# How to read lengths and angles from a mixing curve

A self-consistent calculation repeats a cycle until its error vanishes. Here the molecule is H₂S, treated with relativistic Hartree-Fock theory in a small basis (3-21G). The error of each cycle is a matrix: the commutator of the Fock matrix with the projector onto the occupied orbitals. Errors 1, 2 and 3 come from the first three cycles.

Such a matrix can be treated as an arrow. Its norm is the arrow's length, and two errors have an angle between them. You can get at that geometry in two ways: compare the arrows directly, or mix them and watch how long the mixture is. This tutorial shows how the second measurement gives you the first.

## The triangle behind the curve

Draw two errors as arrows from a common origin. Choose the unit of length so that the newer arrow has length 1, and call the length of the older one $R$. Now mix them with weights that add up to one:

$$\text{mixed error} = (1-a)\,\text{newer} + a\,\text{older}.$$

As $a$ changes, the tip of the mixed arrow runs along the straight line through the two original tips. At $a=0$ it sits on the newer tip, at $a=1$ on the older one. Let $L$ be the distance between these tips.

The shortest mixture reaches the point of the line closest to the origin, where arrow and line are perpendicular. Call its length $m$ and its weight $a_*$. Two right triangles share this shortest arrow, so Pythagoras gives

$$1 = m^2 + (a_*L)^2, \qquad R^2 = m^2 + \big((1-a_*)L\big)^2 .$$

Panel (b) shows the length of the mixture as $a$ varies, with each minimum marked. Panel (a) shows the direct comparison: the ratio of lengths, $1/R$, across, and the cosine of the angle upwards.

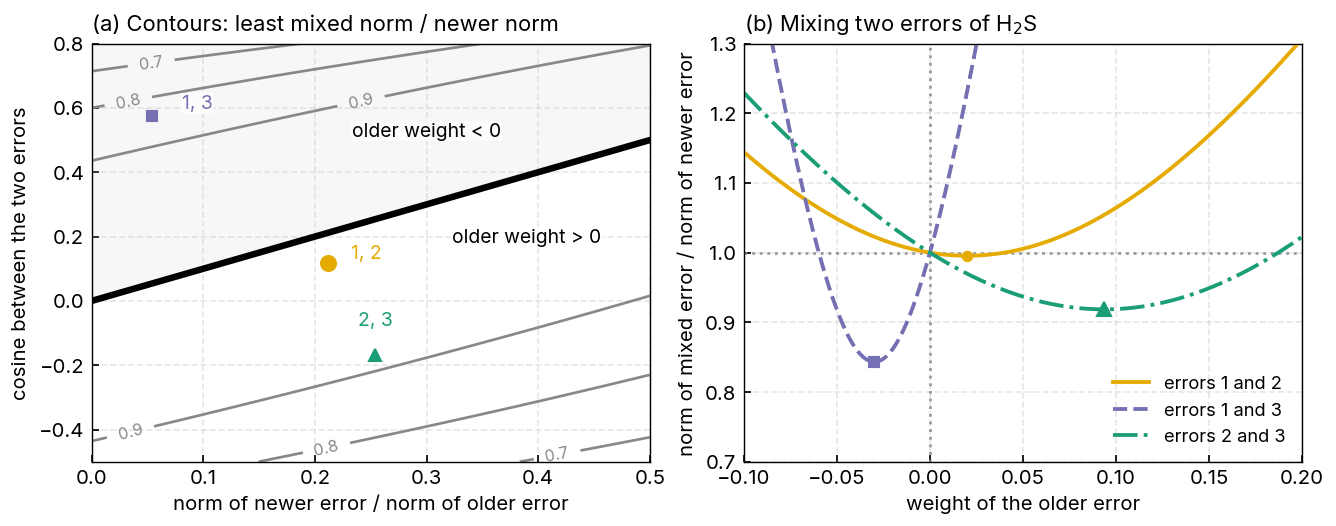

## Step 1: read one minimum

Take the green triangle in panel (b). Its coordinates are about $a_*=0.09$ and $m=0.92$. The first equation gives the distance between the tips:

$$L=\frac{\sqrt{1-0.92^2}}{0.09}\approx 4.36 .$$

The second gives the length of the older arrow:

$$R=\sqrt{0.92^2+(0.91\times4.36)^2}\approx 4.07 .$$

All three sides of the triangle are now known, and the law of cosines supplies the angle between the arrows:

$$\cos\theta=\frac{1+R^2-L^2}{2R}\approx -0.17 .$$

## Step 2: find the same pair in the other panel

The prediction for panel (a) is a point at $1/R\approx0.25$ across and $-0.17$ up. Go there and see which marker you meet.

The grey contours offer another check. They give the least mixed norm, which is the height of the minimum in panel (b). Look at which side of the nearest contour the marker lies on, and compare with the 0.92 you started from.

So one minimum holds two pieces of information. Its height and its sideways position, taken together, fix both the length ratio and the angle. Neither coordinate would do so alone.

## Step 3: use the sign of the weight

The thick black line in panel (a) marks the pairs for which mixing brings no gain. There the closest point is the newer tip itself, so the triangle has a right angle at that tip. This requires $\cos\theta=1/R$, which is why the line rises diagonally instead of lying flat at zero.

The yellow circle shows what this means. Its cosine is positive, so the two errors point slightly the same way, yet the best weight of the older error is positive too. What counts is whether the older arrow's projection on the newer direction, $R\cos\theta$, is longer or shorter than the newer arrow. Below the line it is shorter, and adding some of the older error helps. Above the line it is longer, and some of the older error must be subtracted.

## Step 4: judge the width

Far from its minimum, each curve in panel (b) approaches a straight line of slope $\pm L$. A narrow valley therefore means that the tips are far apart in units of the newer error. When the older error is much the larger, a small change in its weight moves the mixture a long way.

Try this on the purple square. Read its two coordinates in panel (b), keep the minus sign of $a_*$, and use $|a_*|$ when you solve for $L$. Then calculate $1/R$ and $\cos\theta$, and check them against the square in panel (a).

## Which minima can be trusted?

The method needs a visible dip. For the yellow curve, reading $m$ as 0.990 instead of 0.995 doubles $1-m^2$, from about 0.010 to 0.020, and so raises $L$ by about 40%. For such a shallow minimum, work in the other direction: read the length ratio and cosine in panel (a), then calculate where the minimum should be.

One limit matters when you use these curves to plan a calculation. The height of a minimum is the norm of a mixture of old errors, not the error of the next cycle. Near self-consistency, with moderate weights, a small mixed error does signal a nearly self-consistent Fock matrix; far away, it need not.